# How a sparse optimal source responds: an ArF contact array with six slope constraints

With the mask fixed, the image slope at an edge is linear in the source. Maximising the worst of $M$ such slopes is then a linear programme. If the light in a pixel has no cap and no positive floor, this programme has an optimal source with at most $M$ bright pixels, however many pixels the illuminator offers. These few pixels define a small square system of equations. We use that system to predict the sign and size of the response when a slope target, the focus or a property of the illuminator is changed.

## The sparsity result

The source has $N$ mutually incoherent pixels. Pixel $j$ supplies the share $s_j$ of the clear-field dose, and the total dose is fixed. Intensities from incoherent pixels add, and so do their derivatives. Each of the $M$ edge slopes $m_i$ is therefore a weighted sum with constant coefficients $a_{ij}$, and the problem is

$$\text{maximise } t=\min_i m_i,\qquad m_i=\sum_j a_{ij}s_j,\qquad \sum_j s_j=1,\qquad 0\le s_j\le u_j. \tag{1}$$

The caps $u_j$ are positive and sum to at least 1; an illuminator without caps has $u_j=\infty$. The admissible sources form a nonempty, closed and bounded set on which $t$ is continuous, so an optimum exists.

A pixel is **dark** if $s_j=0$ and **bright** otherwise. A bright pixel is **full** if it is at its cap and **grey** if it is below. An edge **binds** if $m_i=t$ and is **slack** if $m_i>t$.

**Result.** Problem (1) has an optimal source in which the number $F$ of grey pixels and the number $K$ of binding edges obey

$$F\le K\le M. \tag{2}$$

Without caps every bright pixel is grey, so this source has at most $M$ bright pixels.

**Proof.** Among the optimal sources, take one with the largest combined count of dark pixels, full pixels and binding edges. Suppose that $F>K$. Look for changes $v_j$ of the grey pixels that keep the dose and move all binding slopes by a common amount $\tau$:

$$\sum_j v_j=0,\qquad \sum_j a_{ij}v_j=\tau\quad\text{for each binding edge}.$$

These are $K+1$ homogeneous equations in $F+1$ unknowns, so they have a nonzero solution. In it $v\ne0$, because $v=0$ would force $\tau=0$. A small step along $v$ or $-v$ is admissible and leaves the slack edges slack. If $\tau$ were not zero, one of the two steps would raise $t$, which is impossible at an optimum. Hence $\tau=0$.

Now continue along $v$ until a grey pixel becomes dark or full, or a slack edge binds. This happens after a finite step, since some $v_j$ is negative. The new source is still optimal and has a larger combined count, which contradicts our choice. Thus $F\le K$.

The result asserts that one such source exists. Other optimal sources may have more grey pixels: two pixels with identical coefficients can share their light without changing any slope. The proof also holds if the lower limit of a pixel is a positive floor, with grey then meaning strictly between floor and cap.

## Prices of edges and costs of pixels

Take a source with $F=K$, and let $B$ be the square block of coefficients that links its grey pixels to its binding edges. Let $f_j$ be any light held fixed by caps or floors, and $r$ the vector of adjustable shares on the grey pixels. With $\mathbf 1$ a column of ones,

$$Br+h=t\,\mathbf 1,\qquad \mathbf 1^{T}r=1-\sum_j f_j,\qquad h_i=\sum_j a_{ij}f_j, \tag{3}$$

where $i$ runs over the binding edges. Without caps or floors, $f=0$. If $B$ is invertible and $\mathbf 1^TB^{-1}\mathbf 1\neq0$, the solution and a companion row vector are

$$t_0=\frac{1}{\mathbf 1^{T}B^{-1}\mathbf 1},\qquad r=t_0B^{-1}\mathbf 1,\qquad w^{T}=t_0\,\mathbf 1^{T}B^{-1}. \tag{4}$$

We call $w_i$ the **price** of edge $i$ and give slack edges the price zero. By (4) the prices sum to 1. Each pixel, bright or dark, then has a **score** $g_j=\sum_i w_ia_{ij}$ and a **cost** $c_j=t_0-g_j$. Since $w^TB=t_0\mathbf 1^T$, the pixels of the block have zero cost.

A minimum cannot exceed a weighted mean. If no price is negative, every admissible source therefore obeys

$$t\le\sum_i w_im_i=\sum_j g_js_j\le\max_j g_j. \tag{5}$$

This gives an **optimality test**. If no share, price or cost is negative and no edge lies below $t_0$, the source (4) reaches the bound (5) and is optimal.

Inserting $g_j=t_0-c_j$ into the middle equality of (5) gives the loss of any other source with the same dose and coefficients:

$$t_0-t=\sum_j c_js_j+\sum_i w_i\,(m_i-t). \tag{6}$$

A source loses in two ways: by putting light on costly pixels, and by giving a priced edge more slope than the worst edge has.

## The model contact array

The array has three blocks, each treated as infinitely periodic and all exposed with the same source. The mask is thin and binary, with clear rectangular holes half a pitch wide in each direction. Lengths are at wafer scale. The assumed pitches $p_x\times p_y$ are 85 × 90 nm, 95 × 105 nm and 110 × 125 nm. Edges 1 to 3 carry the $x$ slopes of these blocks in that order, and edges 4 to 6 the $y$ slopes, so $M=6$.

Imaging is scalar, through a pupil of unit amplitude transmission with no aberration other than defocus. The ArF wavelength $\lambda$ is 193 nm. We assume a numerical aperture NA of 1.35, an image-space refractive index $n$ of 1.44 and a defocus $z$ of 80 nm. All numerical results below belong to this model.

The illuminator is assumed to offer $N=16$ pixels. Pixel X$k$ is a pair of equal, mutually incoherent points at $(\pm\sigma_k,0)$ in units of NA, and pixel Y$k$ is the pair at $(0,\pm\sigma_k)$. For $k=1,\dots,8$ the radius $\sigma_k$ starts at an assumed 0.6 and rises in assumed steps of 0.05.

The zero diffraction order has amplitude $1/4$, the open fraction of the mask. A first order has amplitude

$$\frac{1}{2p}\int_{-p/4}^{p/4}\cos\frac{2\pi x}{p}\,dx=\frac{1}{2\pi}.$$

In the pupil the orders are spaced by $q=\lambda/(\mathrm{NA}\,p)$. All six pitches are below $\lambda/\mathrm{NA}$ = 143 nm, so $q>1$. A point of an X pixel therefore passes the zero order and, if $q-\sigma<1$ for the $x$ pitch, one first order along $x$. All other orders are blocked. Defocus gives the two beams the phase difference

$$\phi=\frac{2\pi z}{\lambda}\left[\sqrt{n^2-\mathrm{NA}^2\sigma^2}-\sqrt{n^2-\mathrm{NA}^2(q-\sigma)^2}\right]. \tag{7}$$

The two points of the pixel produce fringes shifted by $+\phi$ and $-\phi$. With a hole centred at $x=0$, their mean intensity relative to the clear field is

$$I(x)=\frac1{16}+\frac1{4\pi^2}+\frac{\cos\phi}{4\pi}\cos\frac{2\pi x}{p}.$$

We define the dimensionless slope as $-2p\,\partial I/\partial x$ at the hole edge $x=p/4$, and likewise in $y$. Then

$$a_{ij}=\cos\phi_{ij} \tag{8}$$

if the pixel lies on the axis of that slope and its first order passes; otherwise $a_{ij}=0$. The phase vanishes at $\sigma=q/2$. A tight pitch thus favours a large $\sigma$ and a wide pitch a small one, while the two directions compete for dose.

## The baseline optimum

The table lists the coefficients (8), together with the costs that follow from the solution below. Edges 1 to 3 refer to pixel X$k$ and edges 4 to 6 to pixel Y$k$.

| $k$ | $\sigma_k$ | Edge 1 | Edge 2 | Edge 3 | Cost of X$k$ | Edge 4 | Edge 5 | Edge 6 | Cost of Y$k$ |
|---|---|---|---|---|---|---|---|---|---|
| 1 | 0.60 | 0 | 0.440 | 0.964 | 0.1030 | -0.120 | 0.889 | 0.992 | 0.1319 |
| 2 | 0.65 | 0 | 0.745 | 1.000 | 0.0921 | 0.371 | 0.984 | 0.939 | 0.0449 |
| 3 | 0.70 | 0.205 | 0.933 | 0.963 | 0.0614 | 0.729 | 0.994 | 0.836 | 0 |
| 4 | 0.75 | 0.666 | 1.000 | 0.854 | 0 | 0.940 | 0.919 | 0.683 | 0 |
| 5 | 0.80 | 0.932 | 0.945 | 0.673 | 0 | 0.999 | 0.760 | 0.480 | 0.0460 |
| 6 | 0.85 | 0.997 | 0.768 | 0.422 | 0.0620 | 0.905 | 0.519 | 0.229 | 0.1379 |
| 7 | 0.90 | 0.859 | 0.475 | 0.106 | 0.1849 | 0.659 | 0.201 | -0.067 | 0.2743 |
| 8 | 0.95 | 0.521 | 0.073 | -0.264 | 0.3649 | 0.269 | -0.183 | -0.400 | 0.4513 |

The coefficients of edges 1 and 3 cross between X4 and X5, and those of edges 4 and 6 between Y3 and Y4. We therefore try these four pixels and four edges as the block $B$, without caps. Equation (4) gives $t_0$ = 0.3921 and:

- shares of 0.292 on X4, 0.212 on X5, 0.349 on Y3 and 0.146 on Y4;
- prices $w_1$ = 0.204, $w_3$ = 0.300, $w_4$ = 0.208 and $w_6$ = 0.288;
- slack slopes $m_2$ = 0.492 and $m_5$ = 0.482.

All twelve dark pixels have positive cost, so the source passes the optimality test. It has $F=K=4$, within the limit of six set by (2).

The slope coefficient (8) of each binding edge is plotted against the radius $\sigma$ of a pixel on its axis, at the defocus of 80 nm; that of edge 1 is zero at small $\sigma$, where its first order is blocked. In each direction the tight pitch favours a larger $\sigma$ than the wide one, so their curves cross. The points mark the bright pixels, which lie on either side of these crossings: X4 and X5 for edges 1 and 3, and Y3 and Y4 for edges 4 and 6.

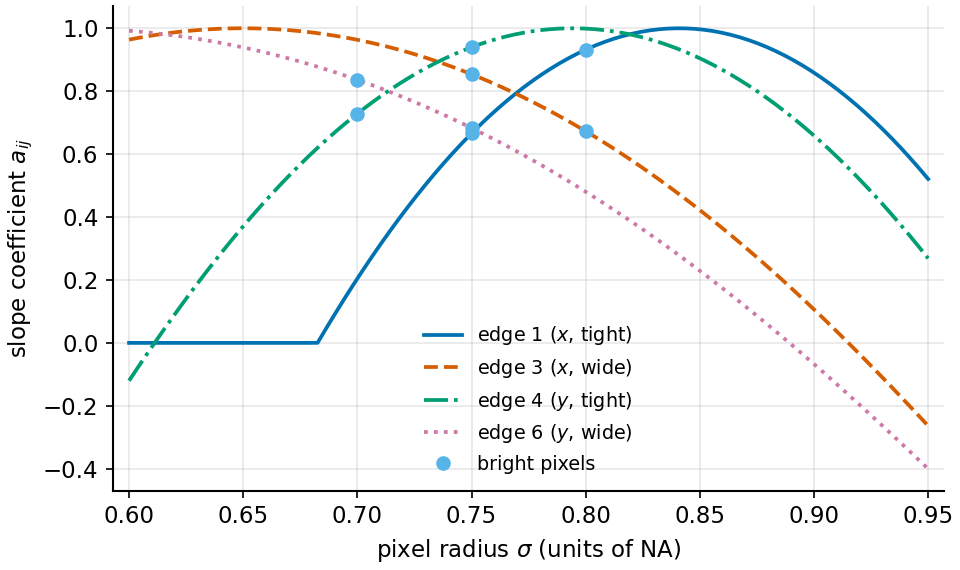

## The question

Each change below starts from this baseline, and the source is optimised again. Does $t$ rise or fall, by how much, and how many pixels are bright afterwards?

1. One edge must exceed the common level $t$ by the fraction $\varepsilon$ = 0.1. Take first edge 3, then edge 2.
2. The defocus grows from 80 nm to 90 nm.
3. A fraction $b$ = 0.1 of the dose is spread evenly over all pixels as stray light.
4. Every pixel is capped at $u$ = 0.15 of the dose.
5. Two new pixels are offered, one midway between X4 and X5 and one midway between Y3 and Y4.

## Change 1: a stricter target on one edge

**Reasoning.** The demand $m_3\ge(1+\varepsilon)t$ divides one row of coefficients by $1+\varepsilon$. There are still six linear quantities, so at most six pixels are needed. Edge 3 has a positive price, so $t$ must fall. The priced mean of the slopes is now at least $t(1+\varepsilon w_3)$, and by (5) it cannot exceed $t_0$. Hence

$$t\le\frac{t_0}{1+\varepsilon w_3}, \tag{9}$$

with equality if the same four pixels stay bright and the same four edges bind. The predicted change is -2.91%. Light should move from X5 to X4, because X4 gives more slope to edge 3 and less to edge 1.

**Calculation.** Solving (4) with the scaled row gives $t$ = 0.3807, which meets the bound (9) and is therefore optimal. The share of X4 rises to 0.386 and that of X5 falls to 0.133. Equality in (9) lasts until X5 goes dark, which happens when $1+\varepsilon$ equals the ratio $a_{3j}/a_{1j}$ of X4, at $\varepsilon$ = 0.282.

For edge 2 the price is zero, so the prediction is no change. A stricter demand cannot raise $t$, and the baseline source still satisfies it as long as $\varepsilon\le m_2/t_0-1$ = 0.256. The requested increase lies within this range, so the source and $t$ stay as they were.

## Change 2: more defocus

**Reasoning.** Defocus changes the coefficients but not their number. At the baseline the bright shares, the prices of binding edges, the costs of dark pixels and the excess slopes of slack edges are all strictly positive. They vary continuously with $z$, so the same block stays optimal for a small change.

Differentiate $Br=t\mathbf 1$ with respect to $z$ and multiply from the left by $w^T$. The term containing the change of the source is $w^TB\,dr/dz=t_0\mathbf 1^Tdr/dz$, which vanishes because the dose is fixed. To first order, readjusting the source contributes nothing to the priced mean. Since $\phi$ is proportional to $z$, what remains is

$$\frac{dt}{dz}=w^T\frac{dB}{dz}\,r=-\frac1z\sum_{i,j}w_i\,s_j\,\phi_{ij}\sin\phi_{ij}, \tag{10}$$

summed over binding edges and the bright pixels on their axis. The largest $|\phi_{ij}|$ in this sum is 0.842 rad, below $\pi$, so no product $\phi\sin\phi$ is negative and $t$ falls. The rate is −0.00257 per nm, which predicts a change of -6.56%.

**Calculation.** We recompute (7) and (8) at 90 nm and solve (4). The same four pixels pass the optimality test, with $t$ = 0.3651, a change of -6.89%. The loss is somewhat larger than the tangent (10) predicts; the difference is the curvature of $t(z)$ over this step.

## Change 3: stray light in the pupil

**Reasoning.** Every pixel now has the floor $b/N$, so all sixteen are bright. The result applies to the light above the floor: at most six pixels need to rise above it. The floor puts light on pixels of positive cost, so $t$ falls. Neither sum in (6) has a negative term, which gives

$$t_0-t\ge\frac bN\sum_j c_j. \tag{11}$$

Equality holds if the adjustable light stays on the four zero-cost pixels and the four priced edges are brought level again. The mean cost over the sixteen pixels is 0.122, so the predicted change is -3.12%.

**Calculation.** We solve (3) with $f_j=b/N$ and the baseline block. The total shares become 0.261 on X4, 0.204 on X5, 0.340 on Y3 and 0.120 on Y4, all above the floor. The worst slope is 0.3799, which meets (11) and is therefore optimal.

If the baseline source is merely scaled by $1-b$ and the floor is added, the change is -4.12%. The extra loss is the second sum in (6): stray light serves the priced edges unequally, and reoptimising removes that imbalance.

## Change 4: a cap on every pixel

**Reasoning.** Six full pixels would carry $6u$ = 0.90 of the dose, so at least seven must be bright. The limit of six now applies to the grey pixels, and the sparse optimum must contain full ones.

The four zero-cost pixels hold at most $4u$ = 0.60. The remaining light has to go to pixels of positive cost, so $t$ falls. The first sum in (6) is smallest when pixels are filled in order of cost. The cheapest dark pixels are Y2 and Y5, followed by X3. Filling the first two and putting the remainder on the third gives

$$t_0-t\ge u\,(c_{\mathrm{Y2}}+c_{\mathrm{Y5}})+(1-6u)\,c_{\mathrm{X3}}. \tag{12}$$

The predicted loss is at least 5.04%. This filling makes no attempt to keep the edges level. To do that, we try one grey neighbour on each side of each baseline pair.

**Calculation.** Hold X4, X5, Y3 and Y4 at the cap and solve (3) for X3, X6, Y2 and Y5, with the same binding edges. Their shares are 0.0983, 0.111, 0.112 and 0.0790, all strictly between zero and the cap. Edges 2 and 5 remain slack, and $t$ = 0.3706, a change of -5.50%.

To prove optimality, compute prices from (4) for this new block. They are positive. They give the grey pixels a common score, the full pixels higher scores and the dark pixels lower ones. No admissible transfer of light can then raise $\sum_j g_js_j$, so by (5) the source is optimal. Eight pixels are bright, more than $M$, but just four are grey, as (2) allows.

## Change 5: two more pixels to choose from

**Reasoning.** The baseline source remains admissible, so $t$ cannot fall. The limit (2) does not contain $N$, so the extra choice does not call for more than six bright pixels.

The baseline prices value a new pixel before any optimisation. The new X pixel has cost −0.00775 and the new Y pixel −0.00571. Both costs are negative. Put a little light on either one and level the priced edges through (3); then (6) shows that $t$ rises. By (5) it cannot rise above the highest score, which limits the gain to 1.98%. If four edges still bind, (2) suggests that each new pixel replaces an old one.

**Calculation.** The block made of X4, the new X pixel, Y3 and the new Y pixel passes the optimality test against all eighteen pixels. The shares are 0.108, 0.394, 0.223 and 0.275, while X5 and Y4 go dark. The worst slope is 0.3968, a gain of 1.18%. The gain stays below the bound because part of the dose remains on pixels with less than the highest score.

## The responses together

Changes in $t$ are given relative to the baseline value $t_0$.

| Change | Predicted | Calculated | Bright pixels | Grey pixels |
|---|---|---|---|---|
| Stricter edge 3 | -2.91% | -2.91% | 4 | 4 |
| Stricter edge 2 | 0 | 0 | 4 | 4 |
| More defocus | -6.56% to first order | -6.89% | 4 | 4 |
| Stray light | -3.12% | -3.12% | 16 | 4 above the floor |
| Pixel cap | -5.04% or lower | -5.50% | 8 | 4 |
| Two new pixels | a gain of at most 1.98% | +1.18% | 4 | 4 |

Floors and caps raise the number of bright pixels, but in every case the number of grey pixels equals the number of binding edges, four of the six.